# pH fragility and minimum buffer capacity of pure water

Dear colleague,

The pH of pure water yields most readily to a trace of strong acid or base at neutrality, and the size of that response is fixed by the ion product of water. Here is the derivation, from the premises to the pH of a dilute nitric acid.

## Premises and conventions

1. The water is at a fixed temperature and pressure, and its self-ionization is at equilibrium.
2. The solutes are a strong monoprotic acid, such as HNO₃, and a strong base with one hydroxide per formula unit, such as NaOH. Both are fully dissociated. No other acid or base is present, so dissolved carbon dioxide and ammonia are excluded.
3. The solution is ideal: the activity of each ion equals its concentration divided by $c^\circ = 1$ mol/L, and the activity of water is 1.
4. Additions of acid or base leave the volume and the temperature unchanged.
5. The solution is electrically neutral.

All concentrations below are divided by $c^\circ$ and are therefore pure numbers. I write $h$ for hydrogen ions (in whatever hydrated form), $w$ for hydroxide ions, $a$ for the added acid and $b$ for the added base. Multiplication by $c^\circ$ restores mol/L. The further definitions are

$$
\mathrm{pH}=-\log_{10}h,\qquad \mathrm{p}K_w=-\log_{10}K_w,\qquad C=a-b .
$$

The net strong-acid excess $C$ may have either sign. It is positive for an excess of acid and negative for an excess of base. "Neutrality" means $h=w$.

## Step 1: one equation for the hydrogen ion

Premises 1 and 3 give the mass-action law

$$
h\,w=K_w .
$$

By premise 2 the acid supplies anions at concentration $a$ and the base supplies cations at concentration $b$. Equality of positive and negative charge then reads

$$
h+b=w+a .
$$

I move $b$ to the right and insert $w=K_w/h$:

$$
h-\frac{K_w}{h}=C .
$$

For $h>0$ the left side has the derivative $1+K_w/h^2>0$, so it increases strictly. It runs from $-\infty$ as $h\to0$ to $+\infty$ as $h\to\infty$. Each real $C$ therefore belongs to one and only one positive $h$.

For $C=0$ the equation gives $h=\sqrt{K_w}=w$. Neutrality and the absence of a net acid excess are thus the same condition, and the neutral pH is $\mathrm{p}K_w/2$.

## Step 2: the pH as a function of the excess

Let $s=\sqrt{K_w}$, and measure $h$ from its neutral value on a logarithmic scale by writing $h=s\,e^{u}$ with real $u$. Then $K_w/h=s\,e^{-u}$, and the charge balance becomes

$$
s\left(e^{u}-e^{-u}\right)=2s\sinh u=C .
$$

The hyperbolic sine is one-to-one on the real line, so

$$
u=\operatorname{asinh}\frac{C}{2\sqrt{K_w}} .
$$

Taking $-\log_{10}$ of $h=s\,e^{u}$ gives

$$
\boxed{\;\mathrm{pH}=\frac{\mathrm{p}K_w}{2}-\frac{1}{\ln 10}\,\operatorname{asinh}\frac{C}{2\sqrt{K_w}}\;}
$$

The same root in algebraic form follows from $h^2-Ch-K_w=0$. The product of its two roots is $-K_w<0$, so one root is positive, and it is

$$
h=\frac{C+\sqrt{C^2+4K_w}}{2}.
$$

Two limits show what the formula contains. For $|C|\ll 2s$ the expansion $\operatorname{asinh}x=x-x^3/6+\dots$ gives a linear response,

$$
\mathrm{pH}\approx\frac{\mathrm{p}K_w}{2}-\frac{C}{2\ln(10)\sqrt{K_w}} .
$$

For $C\gg 2s$ the algebraic form gives $h/C\to1$, hence $\mathrm{pH}+\log_{10}C\to0$. The familiar rule $\mathrm{pH}=-\log_{10}C$ is therefore the limit of a large acid excess.

Because asinh is odd, equal excesses of acid and of base move the pH by equal amounts in opposite directions.

## Step 3: the buffer capacity

I define the buffer capacity as the strong base added per unit rise in pH, at fixed $a$:

$$
\beta=\frac{db}{d\,\mathrm{pH}}=-\frac{dC}{d\,\mathrm{pH}} .
$$

The second equality holds because $dC=-db$ when $a$ is fixed. If acid is added at fixed $b$ instead, $dC=da$, and the pH changes by $-da/\beta$. One capacity thus serves both kinds of addition.

From $h=e^{-\ln(10)\,\mathrm{pH}}$ follows $dh/d\,\mathrm{pH}=-\ln(10)\,h$. From the charge balance follows $dC/dh=1+K_w/h^2$. The chain rule gives

$$
\beta=\ln(10)\,h\left(1+\frac{K_w}{h^2}\right)=\ln(10)\left(h+\frac{K_w}{h}\right).
$$

The two terms are the hydrogen-ion and hydroxide-ion concentrations, each multiplied by $\ln 10$. To express $\beta$ through the excess, I use

$$
\left(h+\frac{K_w}{h}\right)^2=\left(h-\frac{K_w}{h}\right)^2+4K_w=C^2+4K_w ,
$$

and, since $h+K_w/h$ is positive,

$$
\beta=\ln(10)\sqrt{C^2+4K_w}.
$$

## Step 4: the minimum

Completing a square gives

$$
h+\frac{K_w}{h}-2\sqrt{K_w}=\left(\sqrt{h}-\sqrt{\frac{K_w}{h}}\right)^2\ge 0 .
$$

Equality requires $h=K_w/h$, that is $h=\sqrt{K_w}$. This is the neutral point, so

$$
\boxed{\;\beta\ge\beta_{\min}=2\ln(10)\sqrt{K_w},\qquad \text{with equality at } C=0 \text{ alone}\;}
$$

The argument covers every positive $h$, so the minimum is global.

## Step 5: what fragility means for a finite dose

The slope of the pH against the excess is $d\,\mathrm{pH}/dC=-1/\beta$. Its magnitude is largest where $\beta$ is smallest, at neutrality. This is the fragility of pure water: a given small dose moves the pH furthest there.

For two excesses $C_1<C_2$, integration of the slope and the bound on $\beta$ give

$$
\mathrm{pH}(C_1)-\mathrm{pH}(C_2)=\int_{C_1}^{C_2}\frac{dC}{\beta(C)}\le\frac{C_2-C_1}{2\ln(10)\sqrt{K_w}} .
$$

The neutral slope thus yields an upper bound on the shift from any finite dose, whatever the starting excess.

The inverse question is how much acid lowers the pH by $\delta$ from neutrality. Setting $u=\delta\ln10$ in Step 2 answers it:

$$
C=2\sqrt{K_w}\,\sinh(\delta\ln 10).
$$

## Illustration: dilute nitric acid

Take HNO₃ at 100 nmol/L in water at 25 °C, with no added base. For the ion product I use an assumed value, $\mathrm{p}K_w$ = 14, so the numbers below belong to this model. The neutral pH is then 7.00, and the neutral concentration of each water ion is 100 nmol/L.

The argument of asinh is $C/(2\sqrt{K_w})$ = 0.500. The boxed formula lowers the pH by 0.209 and gives

**pH = 6.79.**

The ion concentrations behind this value are 162 nmol/L for hydrogen ions and 61.8 nmol/L for hydroxide. Their difference equals the nitrate concentration, as charge balance demands. Relative to neutral water, 38.2 nmol/L of the added hydrogen ions has combined with hydroxide, and 61.8 nmol/L remains as the rise in $h$.

The rule $\mathrm{pH}=-\log_{10}C$ would return 7.00, the neutral value itself, because it leaves out the hydrogen ions that balance the hydroxide.

The full formula lies between its two limiting forms, above the linear response from neutrality and below the rule $-\log_{10}C$. The three are plotted against the acid excess at fixed $\mathrm{p}K_w$ = 14, with no added base. The full curve follows the linear response at small excess and merges with the rule at large excess.

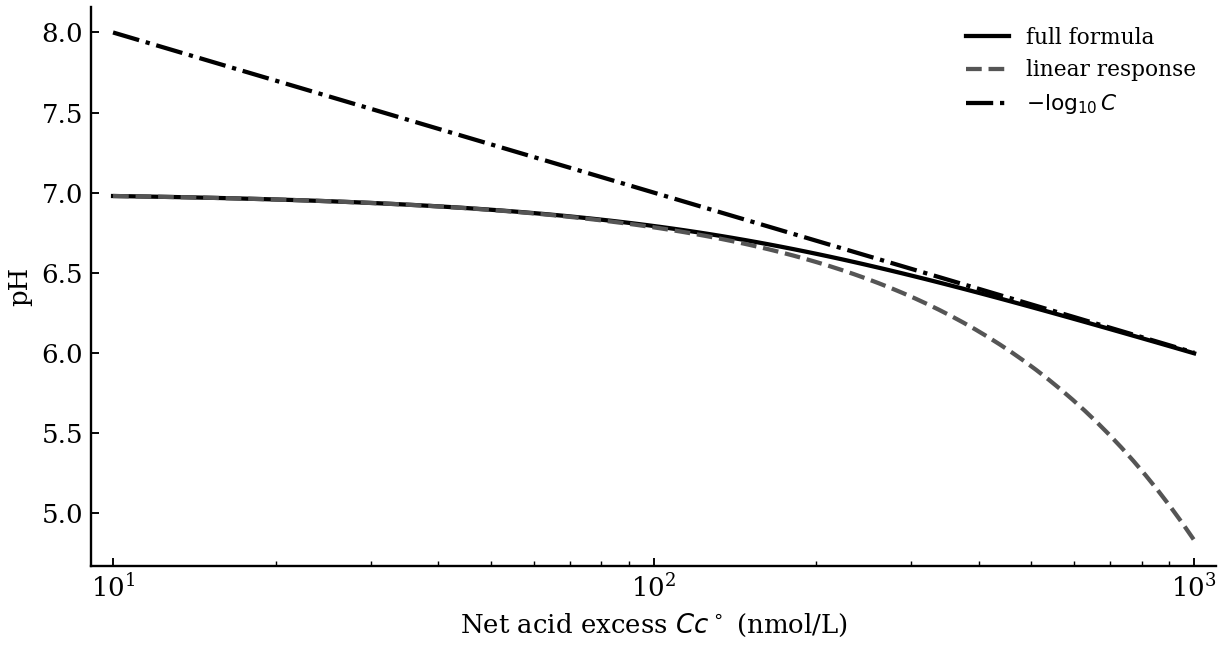

| Quantity | Value |
|---|---|
| Buffer capacity at neutrality, $\beta_{\min}c^\circ$ | 461 nmol/L per pH unit |
| Buffer capacity in the acid, $\beta c^\circ$ | 515 nmol/L per pH unit |
| Ratio $\beta/\beta_{\min}$ | 1.12 |
| Upper bound on the pH shift, $C/\beta_{\min}$ | 0.217 |
| pH shift from the full formula | 0.209 |

The shift lies below its bound because the capacity rises as the acid is added.